How the sphere force on a Si(0 0 1) dimer atom responds to changes: the Soler–Williams boundary terms

1. The question

In the full-potential linearised augmented plane wave (LAPW) method, each nucleus sits at the centre of a muffin-tin sphere of radius R. The core states and radial functions of the sphere move with the nucleus. We define the sphere force F_S as the force on the nucleus plus the force that the effective potential exerts on the electrons in the sphere:

F_S = F_N + F_e + F_xc,

F_N = Z ∇V_M(0),  F_e = −∫ n ∇V_C d³r,  F_xc = −∫ n ∇v_xc d³r.  (1)

The nucleus, of charge Ze with e > 0, is at the origin, and the integrals cover the sphere. The electron number density n includes core and valence electrons; it is positive, continuous and piecewise smooth. V_C = −eφ is the potential energy of an electron in the total electrostatic potential φ. The Madelung potential V_M is V_C without the contribution of the sphere's own nucleus, so F_N is the Hellmann–Feynman force. The exchange-correlation potential v_xc is taken in the spin-unpolarised local density approximation (LDA). Units are SI, with k = 1/(4πε₀) and K = ke².

The kinetic-energy and remaining basis-set terms of the total atomic force are not part of F_S. All results below refer to F_S.

Take the sphere around atom A of a dimer on Si(0 0 1), with the partner atom B on the positive z axis. What are the sign and size of the change in F_S when

(a) the core contracts,
(b) the core shifts towards B,
(c) the dimer bond stretches,
(d) more charge passes from A to B,
(e) the valence density leans further towards B,
(f) an electric field is applied along the bond?

We reduce (1) to boundary terms, predict each response from them, and then calculate it.

2. The electrostatic part

The charge density in the sphere is ρ = e[Zδ³(r) − n]. The sum F_es = F_N + F_e is the total electrostatic force on this charge. Split the potential into a part made by the charges inside the sphere and a part φ_out made by the charges outside.

The Coulomb forces between any two inside charges are equal and opposite. The pull of the core on the nucleus, contained in F_N, therefore cancels the pull of the nucleus on the core, contained in F_e. The same holds for every other inside pair. What remains is

F_es = −∫ ρ ∇φ_out d³r.  (2)

In the sphere φ_out obeys Laplace's equation. With real orthonormal spherical harmonics it can be written as φ_out = Σ a_lm r^l Y_lm. Define the multipole moments q_lm = ∫ ρ r^l Y_lm d³r, and let φ_lm be the harmonic coefficients of the total potential on the surface r = R. The inside charges contribute 4πk q_lm/[(2l+1)R^(l+1)] to φ_lm, and the outside charges contribute a_lm R^l. Hence

a_lm = φ_lm/R^l − 4πk q_lm/[(2l+1)R^(2l+1)].  (3)

The gradient of r^l Y_lm is a harmonic polynomial of degree l − 1, so the integral in (2) turns it into moments of order l − 1. The force F_es is thus fixed by the moments q_lm and the boundary values φ_lm.

For symmetry about the z axis we use Legendre polynomials P_l(cos θ). Put Q_l = ∫ ρ r^l P_l d³r, φ(R,θ) = Σ φ_l P_l and φ_out = Σ A_l r^l P_l. The identity ∂(r^(l+1) P_(l+1))/∂z = (l+1) r^l P_l gives the z component of the force:

F_es = −Σ (l+1) A_(l+1) Q_l,  A_l = φ_l/R^l − kQ_l/R^(2l+1),  (4)

with the sum over l ≥ 0. The net charge Q₀ feels the outside field, the dipole Q₁ feels its gradient, and so on.

3. The exchange-correlation part

In the LDA the energy per electron ε_xc is a function of the local density, and v_xc = d(nε_xc)/dn. Then ∇(nε_xc) = v_xc ∇n, so

∇[n(ε_xc − v_xc)] = −n ∇v_xc.

Gauss's theorem gives

F_xc = ∮ n(ε_xc − v_xc) r̂ dS,  (5)

where r̂ is the outward normal. A core that does not reach the surface drops out of this expression. Equations (2) to (5) are the Soler–Williams reduction.

In the model below we set correlation to zero and use Dirac exchange, ε_xc = −C n^(1/3), with C = (3/4)(3/π)^(1/3) K. Then v_xc = (4/3)ε_xc and

n(ε_xc − v_xc) = (C/3) n^(4/3).

This is positive and grows with n. It acts as an outward tension on the surface and pulls the sphere towards the side of higher density.

4. A model dimer

The nuclear charge is Z = 14. All other parameters are assumed, and the forces found are those of the model. The model contains the two dimer atoms and no substrate charges.

• The sphere has radius R = 1.1 Å, and B lies at z = d = 2.3 Å.

• The core holds N_c = 10 electrons with density [N_c/(4πwb³)](1 − s²/b²)² for s < b and zero beyond, where w = 1/3 − 2/5 + 1/7 normalises the profile. Here s is the distance from the point z = δ on the axis. The core radius is b = 0.5 Å and the core shift is δ = 0.001 Å, so the core lies within the sphere.

• The two atoms are made inequivalent by moving t = 0.3 electrons from the sphere of A to B. Atom B is a point charge −te.

• The sphere keeps N_v = N₀ − t valence electrons, with N₀ = 2. Their density is n̄[1 + η(r/R)cos θ], where n̄ = 3N_v/(4πR³). The assumed asymmetry η = 0.4 makes the density lean towards B.

• The other 2 electrons of A form a concentric spherical shell outside the sphere. They make the dimer neutral and add a constant to φ_out, which exerts no force.

• A uniform applied field E points along +z. It is zero in the reference state.

Each change alters one parameter while the others stay fixed; the density does not relax. From here on, forces are z components, and a positive force points towards B.

The moments follow by integration. The spherical core counts as a point charge at z = δ:

Q₀ = e(Z − N_c − N_v),
Q₁ = −e(N_v ηR/5 + N_c δ),
Q_l = −eN_c δ^l for l ≥ 2.

Expanding the potential of B gives A_l = −ket/d^(l+1) for l ≥ 1, and the applied field adds −E to A₁. At E = 0 the first two terms of (4) are

F₀ = ketQ₀/d²,  F₁ = 2ketQ₁/d³.

Summing all terms with Σ (l+1)δ^l/d^(l+2) = 1/(d − δ)² gives

F_es = Kt[(Z − N_v)/d² − 2N_v ηR/(5d³) − N_c/(d − δ)²] + Q₀E.  (6)

The surface density is n̄(1 + ηu), with u = cos θ, so (5) becomes

F_xc = (2π/3) C R² n̄^(4/3) J(η),  (7)

J(η) = ∫ u(1 + ηu)^(4/3) du = 8η/9 + O(η³),

where u runs from −1 to 1. The calculation uses the integral itself, and the predictions use its leading term.

For comparison we need the nuclear term separately. By Gauss's law the core pulls on the nucleus with the charge within a distance δ of the core's centre. That is a fraction f(δ/b) of the core, with f(x) = (x³/3 − 2x⁵/5 + x⁷/7)/w. The valence pull is ZK times the integral of the valence density weighted by cos θ/r². Adding B and the field gives

F_N = ZK[N_c f(δ/b)/δ² + N_v η/(2R²) + t/d²] + ZeE.  (8)

To leading order in δ/b, the core's share of (8) is ZKN_c δ/(3wb³) = 70.6 eV/Å.

5. The reference state

Equation (8) gives F_N = 138.637 eV/Å. Numerical integration of F_e over the volume, as defined in (1), gives -136.872 eV/Å. Their sum is 1.765 eV/Å.

The boundary result (6) gives F_es = 1.765 eV/Å without forming either large term. Its monopole part is F₀ = 1.88 eV/Å and its dipole part is F₁ = −0.113 eV/Å.

The volume integral for F_xc, core included, gives 1.959 eV/Å, and the surface formula (7) gives 1.959 eV/Å. The sphere force is F_S = 3.72 eV/Å, smaller than the nuclear term by a factor of 37.

6. Predictions by reasoning

(a) The core radius shrinks to 0.4 Å. The core's pull on the nucleus scales as 1/b³, so F_N should rise by about 67.3 eV/Å. However, no moment Q_l, no outside charge and no surface density changes. The prediction is ΔF_S = 0.

(b) The core shift grows to 0.002 Å. The core's pull on the nucleus is linear in δ to leading order, so F_N should rise by about 70.6 eV/Å. The net charge and the surface density stay fixed, and the leading change is in the dipole. Negative charge has moved towards the negative atom B, which repels it. The force must fall:

ΔF_S ≈ −2KtN_c Δδ/d³ = −0.00710 eV/Å.

(c) The bond stretches to 2.35 Å. The contents of the sphere are unchanged, so F_xc is unchanged. The attraction F₀ scales as 1/d² and the smaller repulsion F₁ as 1/d³. The loss of attraction dominates and the force falls:

ΔF_S ≈ −(2F₀ + 3F₁)Δd/d = −0.0743 eV/Å.

(d) The transfer grows to t = 0.35. Two effects compete. The sphere becomes more positive and B more negative, so F₀ rises by about K(Q₀/e + t)Δt/d² = 0.354 eV/Å. The surface density drops, and F_xc scales as N_v^(4/3), so it changes by about −(4/3)F_xc Δt/N_v = −0.0768 eV/Å. The electrostatic gain is the larger. Leaving the dipole out of this estimate, we predict a rise of 0.277 eV/Å.

(e) The asymmetry grows to η = 0.5. The surface tension becomes more one-sided. Since F_xc is linear in η to leading order, it rises by about F_xc Δη/η = 0.490 eV/Å. The dipole becomes more negative, which changes F_es by −2KtN_v RΔη/(5d³) = −0.0266 eV/Å. Exchange dominates, and we predict a rise of 0.463 eV/Å.

(f) A field E = 1 V/nm is applied. It changes the boundary coefficient φ₁ by −ER and leaves the moments fixed. In (4), A₁ multiplies the net charge, so the force rises by

ΔF_S = Q₀E = 0.230 eV/Å.

7. The calculated responses

We now evaluate (6), (7) and (8) at each changed parameter and subtract the reference values. All entries are in eV/Å, and ΔF_S = ΔF_es + ΔF_xc. A zero means that the formula does not contain the parameter.

Change | ΔF_N | ΔF_es | ΔF_xc | ΔF_S | Predicted ΔF_S
(a) core radius | 67.3 | 0 | 0 | 0 | 0
(b) core shift | 70.6 | −0.00711 | 0 | −0.00711 | −0.00710
(c) bond length | −0.481 | −0.0720 | 0 | −0.0720 | −0.0743
(d) transfer | 0.239 | 0.345 | −0.0765 | 0.269 | 0.277
(e) asymmetry | 14.2 | −0.0266 | 0.485 | 0.458 | 0.463
(f) field | 1.40 | 0.230 | 0 | 0.230 | 0.230

Every predicted sign is confirmed, and the nonzero predictions agree with the calculation to within 5%.

The null result (a) can be checked against the volume integrals of (1). With the contracted core, F_e changes by −67.3 eV/Å, which cancels ΔF_N, and the volume integral for F_xc keeps its value.

The core radius b is varied over a wider range in the figure, with the core shift δ = 0.001 Å and all other parameters at their reference values. As the core contracts, its pull on the nucleus grows as 1/b³ and comes to dominate F_N. The sphere force stays at 3.72 eV/Å throughout, because neither the moments nor the surface density depend on b.

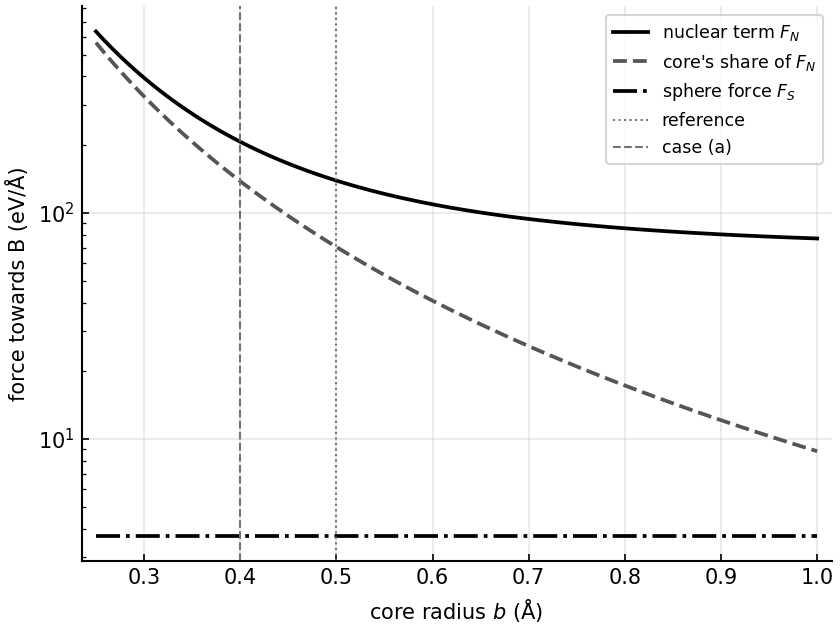

8. What follows for a force calculation

The nuclear term can misstate both the size and the sign of a response. In (a) it changes although F_S does not. In (b) it rises while F_S falls, and the ratio of the magnitudes is, to leading order,

|ΔF_S/ΔF_N| = 6wtb³/(Zd³) = 1.0 × 10⁻⁴.

In (f) it overstates the response by the factor Ze/Q₀ = 6.09, because the field acts on the electrons of the sphere as well as on the nucleus.

Evaluating F_N and F_e separately magnifies their errors. In the reference state, an error of 1% in F_e would shift F_S by 37% of its value. In (4) the inside pair forces have been removed algebraically, and in (5) the interior has been integrated out. For LDA exchange-correlation and fixed outside charges, any rearrangement within the sphere that preserves the multipole moments and the surface density therefore leaves F_S unchanged.